# What "large M" leaves out of the weakest-boundary lifetime

The comments below belong to this statement:

> A barrier pad contains $M$ independent grain boundaries. Their activation energies $E_i$ are Gaussian with mean $E_0$ and standard deviation $\sigma$, and boundary $i$ fails at $t_i=\tau\,e^{E_i/kT}$ with a common prefactor $\tau$. For large $M$ the first failure occurs near
> $$t_{\rm lead}=t_{\rm med}\,\exp\!\left[-\frac{\sigma\sqrt{2\ln M}}{kT}\right],\tag{1}$$
> where $t_{\rm med}$ is the median failure time of a single boundary.

**Conventions.** $k$ is Boltzmann's constant, $T$ the absolute temperature and $\ln$ the natural logarithm. Two pure numbers carry the argument:
$$s=\frac{\sigma}{kT},\qquad a=\sqrt{2\ln M}.$$
The first failure time differs from pad to pad. Let $t_1$ be its median over pads that share $M$, $E_0$, $\sigma$, $\tau$ and $T$, so that both sides of the comparison are medians.

**The assumption under examination.** Equation (1) takes $\ln M$ to be so large that the logarithm of the algebraic factor in the Gaussian tail can be dropped beside it. Independence, the Gaussian law and the common prefactor are kept throughout. Restoring the dropped logarithm gives, to first order,
$$t_1\simeq t_{\rm lead}\left[4\pi(\ln 2)^2\ln M\right]^{s/(2a)}.\tag{2}$$
For a model tungsten barrier pad with 10⁸ boundaries at 900 K and an assumed $\sigma$ of 0.1 eV, the extra factor is 1.65. The comments derive it and test it against the numerical solution of the same model.

## Comment 1, on "the median of a single boundary"

Write $E_i=E_0+\sigma Z_i$, where $Z_i$ is a standard normal variable. Then
$$t_i=\tau e^{E_0/kT}\,e^{sZ_i}.$$
The exponential is an increasing function, and an increasing function carries the median of its argument to the median of its value. The median of $Z_i$ is zero, so
$$t_{\rm med}=\tau e^{E_0/kT}.$$

The mean does not pass through the exponential in this way. Completing the square in the Gaussian integral gives
$$\langle t_i\rangle=t_{\rm med}\int_{-\infty}^{\infty}\frac{e^{sz-z^2/2}}{\sqrt{2\pi}}\,dz=t_{\rm med}\,e^{s^2/2}.$$
In the model pad $s$ is 1.29, and the mean exceeds the median by a factor 2.30. Putting the mean in place of $t_{\rm med}$ in equation (1) would therefore shift the result by more than the correction studied here. The two effects have to be kept apart, and the word "median" does that.

## Comment 2, on "the first failure"

The earliest failure belongs to the boundary with the lowest energy, because $\tau$ and $T$ are common to all boundaries. Measure time by the number $u$ defined through
$$t=t_{\rm med}\,e^{-su}.$$
A larger $u$ means an earlier time. One boundary has failed by time $t$ if $Z_i\le -u$. By the symmetry of the Gaussian, this has the probability
$$Q(u)=\int_u^\infty\varphi(z)\,dz=\tfrac12\,{\rm erfc}\!\left(\frac{u}{\sqrt2}\right),\qquad \varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}}.$$
The pad is intact at time $t$ if all $M$ boundaries are intact. Independence turns this into a product, and the median $t_1=t_{\rm med}e^{-su}$ follows from
$$[1-Q(u)]^M=\tfrac12.\tag{3}$$

No approximation has been made up to this point, and $s$ has dropped out. The position $u$ of the weakest boundary, in standard deviations below the mean, depends on $M$ alone. Temperature and $\sigma$ enter when $u$ is converted to a time.

Solving equation (3) for the tail probability gives
$$Q(u)=1-2^{-1/M}=\frac{\ln 2}{M}\left[1+O(1/M)\right].$$
The relative error $O(1/M)$ falls faster than any power of $1/\ln M$, so it plays no part in the expansion that follows. "Large $M$" thus hides two different limits. The one just used is reached quickly. The other is reached slowly, and it is the subject of the next comments.

## Comment 3, on the tail of the Gaussian

Since $\varphi'(z)=-z\varphi(z)$, integration by parts gives
$$Q(u)=\int_u^\infty\frac{z\varphi(z)}{z}\,dz=\frac{\varphi(u)}{u}-\int_u^\infty\frac{\varphi(z)}{z^2}\,dz.$$
The last integral is positive. Treating it in the same way shows that it equals $\varphi(u)/u^3$ minus another positive integral, which is itself smaller than $3\varphi(u)/u^5$. Hence for $u>0$
$$\frac{\varphi(u)}{u}\left(1-\frac1{u^2}\right)<Q(u)<\frac{\varphi(u)}{u},$$
and the logarithm of the tail is
$$\ln Q(u)=-\frac{u^2}{2}-\ln u-\tfrac12\ln 2\pi-\frac1{u^2}+O(u^{-4}).\tag{4}$$
The first term comes from the exponential. The second and third come from the algebraic factor $1/(u\sqrt{2\pi})$.

## Comment 4, on "for large M": where the assumption enters

Set $\ln Q(u)=\ln\ln2-\ln M$ in equation (4) and solve for the quadratic term:
$$\frac{u^2}{2}=\ln M-\ln u-c-\frac{1}{u^2}+O(u^{-4}),\qquad c=\tfrac12\ln2\pi+\ln\ln 2.\tag{5}$$
Equation (1) follows if everything after $\ln M$ is deleted, for then $u=a$. This deletion is the assumption.

The deleted terms do not tend to zero, because $\ln u$ grows without bound as $M$ grows. Two separate questions then arise.

*Is $u/a$ close to 1?* As $M\to\infty$, $u\to\infty$ and $\ln u/u^2\to0$. Dividing equation (5) by $\ln M$ gives $u/a\to1$.

*Is $t_1/t_{\rm lead}$ close to 1?* This is a stronger demand, since
$$\frac{t_1}{t_{\rm lead}}=e^{s(a-u)}.$$
The absolute difference $a-u$ has to vanish, and a ratio $u/a\to1$ does not guarantee that. The difference follows from equation (5) and $a^2=2\ln M$:
$$a-u=\frac{a^2-u^2}{a+u}=\frac{2(\ln u+c)+O(u^{-2})}{a+u}.\tag{6}$$
The numerator grows like $2\ln a$ and the denominator like $2a$. The difference does tend to zero, and at fixed $s$ equation (1) is correct in the limit. The approach is governed by $(\ln a)/a$, which contains the logarithm of a square root of a logarithm of $M$, divided by that square root.

## Comment 5, on the first correction

Put $u=a-\delta$ in equation (5). The terms $a^2/2$ and $\ln M$ cancel, leaving
$$a\delta=\ln a+c+\left[\frac{\delta^2}{2}+\ln\!\left(1-\frac{\delta}{a}\right)+\frac1{u^2}\right]+O(u^{-4}).\tag{7}$$
By equation (6), $\delta$ is of order $(\ln a)/a$, so the bracket tends to zero. Dropping it gives the first correction $\delta_1=\Lambda/a$ with
$$\Lambda=\ln a+c=\tfrac12\ln(2\ln M)+\tfrac12\ln2\pi+\ln\ln2=\tfrac12\ln\!\left[4\pi(\ln2)^2\ln M\right].$$
Therefore
$$\boxed{\;\delta_1=\frac{\ln\left[4\pi(\ln2)^2\ln M\right]}{2\sqrt{2\ln M}},\qquad \frac{t_1}{t_{\rm lead}}\simeq e^{s\delta_1}\;}$$
which is equation (2).

*Sign.* The argument of the logarithm exceeds 1 for large $M$, so $\delta_1>0$. The weakest boundary lies less deep in the tail than equation (1) places it, and the median first failure comes later. The algebraic factor makes the tail thinner than its exponential alone, and a thinner tail supplies fewer weak boundaries.

*Next term.* Insert $\delta=\Lambda/a$ in the bracket of equation (7) and keep terms of order $1/a^2$, with powers of $\Lambda$ as coefficients. The result is
$$\delta_2=\frac{\Lambda^2/2-\Lambda+1}{a^3}.$$
This term measures what the first correction still omits.

## Comment 6, on the size of the correction in the pad

The model pad has 10⁸ boundaries at 900 K. This gives $a$ = 6.070 and $\Lambda$ = 2.356. The depth of the weakest boundary below the mean, in units of $\sigma$, is then:

| Step | Depth $u$ |
|---|---|
| Leading term, $a$ | 6.0697 |
| With first correction, $a-\delta_1$ | 5.6816 |
| With second term, $a-\delta_1-\delta_2$ | 5.6752 |
| Numerical root of equation (3) | 5.6751 |

The leading depth is too large by 7.0 percent. The exponential turns this difference into a factor in time. The next table shows the factor for three assumed values of $\sigma$, with times in units of $t_{\rm med}$:

| $\sigma$ (eV) | Equation (1) | Equation (2) | Root of (3) | Root / equation (1) |
|---|---|---|---|---|
| 0.05 | 0.0200 | 0.0257 | 0.0258 | 1.29 |
| 0.1 | 3.99 × 10⁻⁴ | 6.58 × 10⁻⁴ | 6.64 × 10⁻⁴ | 1.66 |
| 0.15 | 7.97 × 10⁻⁶ | 1.69 × 10⁻⁵ | 1.71 × 10⁻⁵ | 2.15 |

The logarithm of the last column is $s(a-u)$, hence proportional to $\sigma/T$. Tripling $\sigma$ cubes the factor. In the middle row the first correction predicts 1.649 and the root gives 1.663, so one term recovers most of the discrepancy. These are results of the model with its assumed $\sigma$.

## Comment 7, on "near"

Is a shift of this size visible against the scatter between pads? Replace the survival probability $\tfrac12$ in equation (3) by $1-p$. The number $\ln 2$ is then replaced by $\lambda=-\ln(1-p)$, and the steps of Comment 5 give the time by which a fraction $p$ of the pads has failed:
$$t_p\simeq t_{\rm lead}\,(4\pi\ln M)^{s/(2a)}\,\lambda^{s/a}.$$
Solving for $\lambda$ yields
$$1-p=\exp\!\left[-\left(\frac{t_p}{\theta}\right)^{a/s}\right],\qquad \theta=t_{\rm lead}(4\pi\ln M)^{s/(2a)}.$$
To this order the first failure follows a Weibull law with shape parameter $a/s$, here 4.71.

For the model pad with $\sigma$ = 0.1 eV, the numerical roots for $p=1/4$ and $p=3/4$ give quartile times in the ratio 1.41. The factor 1.66 between the median and equation (1) is larger than this ratio. The shift therefore stands out from the middle half of the scatter.

The same point can be put as a probability. At $u=a$ the density is $\varphi(a)=1/(M\sqrt{2\pi})$, so the expected number of boundaries that have failed by $t_{\rm lead}$ is
$$MQ(a)\simeq\frac{1}{a\sqrt{2\pi}}=\frac1{\sqrt{4\pi\ln M}}.$$
With the tail integral evaluated numerically, 6.21 percent of the model pads have failed by $t_{\rm lead}$. Equation (1) marks an early percentile, and this percentile tends to zero as $M$ grows.

That limit does not contradict $t_1/t_{\rm lead}\to1$. On a logarithmic time axis the distance from $t_{\rm lead}$ to the median shrinks like $s(\ln a)/a$, while the scatter shrinks like $s/a$. The distance vanishes, yet measured in widths of the distribution it grows like $\ln a$.

## Comment 8, on making M larger

Can a larger pad rescue equation (1)? Write $x=\ln M$ and $\kappa=4\pi(\ln2)^2$. Then
$$\frac{d\delta_1}{dx}=\frac{d}{dx}\,\frac{\ln(\kappa x)}{2\sqrt{2x}}=\frac{2-\ln(\kappa x)}{4\sqrt2\,x^{3/2}}.$$
The correction falls with $M$ once $\ln(\kappa x)>2$, a condition that the model pad meets. The fall is slow: halving $\delta_1$ from its value at 10⁸ boundaries requires $\log_{10}M$ = 67.5.

The scaling with pad size fares better than the level. For ten times as many boundaries at the same $T$ and $\sigma$ = 0.1 eV, equation (1) multiplies the lifetime by 0.622, and the numerical root multiplies it by 0.611. These two multipliers differ by a factor 1.02, compared with the factor 1.66 in the lifetime itself. Most of the error cancels in the ratio, because $\delta$ changes little between the two sizes.

The ratio $t_1/t_{\rm lead}$ is plotted against the number of boundaries $M$ at 900 K and $\sigma$ = 0.1 eV, once from the numerical root of equation (3) and once from equation (2). The two curves lie close together and fall slowly, and over the whole range they stay well above the value 1 that equation (1) implies.

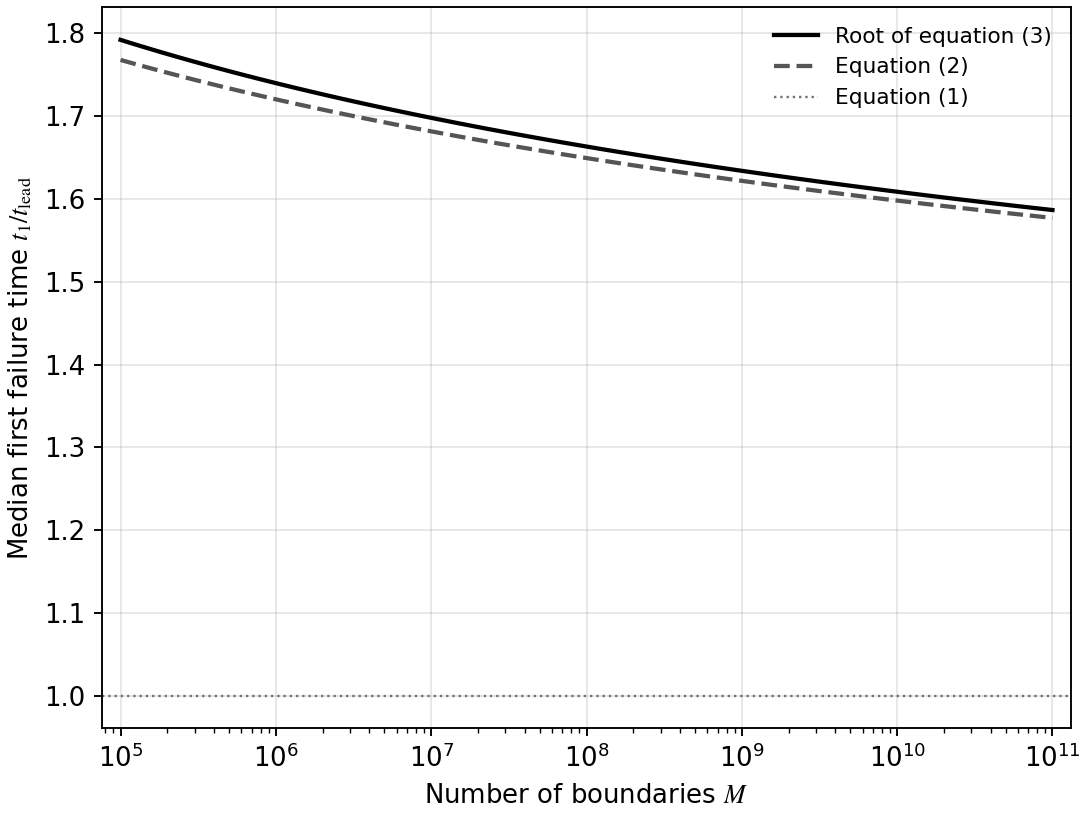

## Comment 9, on reading the formula backwards

Suppose that $t_1$ and $t_{\rm med}$ are known and that $\sigma$ is sought. The model gives $\ln(t_{\rm med}/t_1)=\sigma u/kT$. Equation (1) replaces $u$ by $a$ and returns
$$\sigma_{\rm lead}=\frac{kT}{a}\ln\frac{t_{\rm med}}{t_1}=\sigma\,\frac{u}{a}.$$
For the model pad with a true $\sigma$ of 0.1 eV, this is 0.0935 eV, an underestimate of 6.5 percent. The ratio $u/a$ contains neither $T$ nor $\sigma$, so repeating the evaluation at another temperature with the same $M$ leaves the bias unchanged. Dividing by $a-\delta_1$ in place of $a$ removes it to first order.